**Run 1: test the field loop alone.** Use free electrons at fixed $D$, where the vector potential $A$ drives a current that pulls it back at the plasma frequency $\omega_p$. Each step $\Delta t$ lets $A$ drift for half a step, updates $\dot A$ from the current, then drifts again.

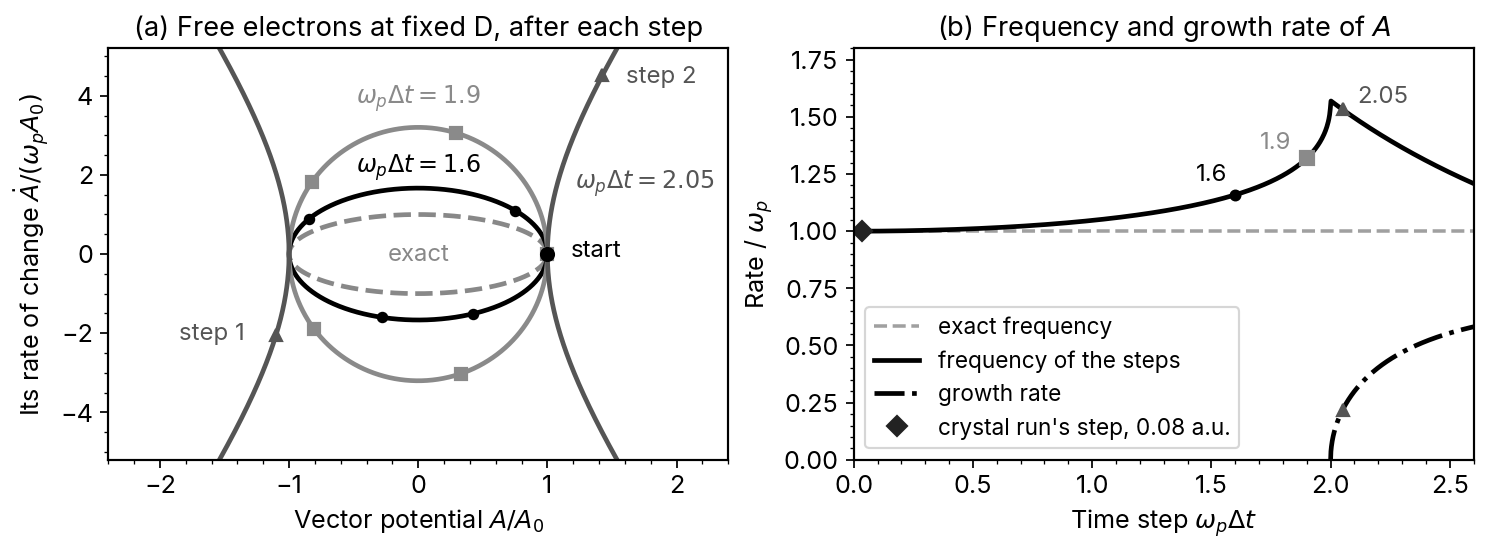

Take ten steps at each of the three marked settings. In (a), the black circles must stay on their closed curve, while the triangles must switch sides and move outward: the mid-step pull overshoots by more than it corrects. Bounded amplitude is too weak a test, though. Fit the frequency as well and compare it with the solid curve in (b), since the circles' orbit never grows yet runs fast by the gap above the dashed line.

**Run 2: double the crystal's step, from 0.08 to 0.16 a.u.** This moves the diamond only to $\omega_p\Delta t=0.07$, where the solid curve is still flat. A visible shift of the loss peak would therefore point to something other than this frequency error, most likely the splitting of the orbitals' motion into kinetic and potential parts.

**Run 3: repeat both crystal steps with $A$ prescribed.** Without feedback, the current gives the dielectric function $\varepsilon$, so plot $\mathrm{Im}(-1/\varepsilon)$ for the loss peak. If it still shifts, refine the orbital step; if not, inspect the current–field coupling.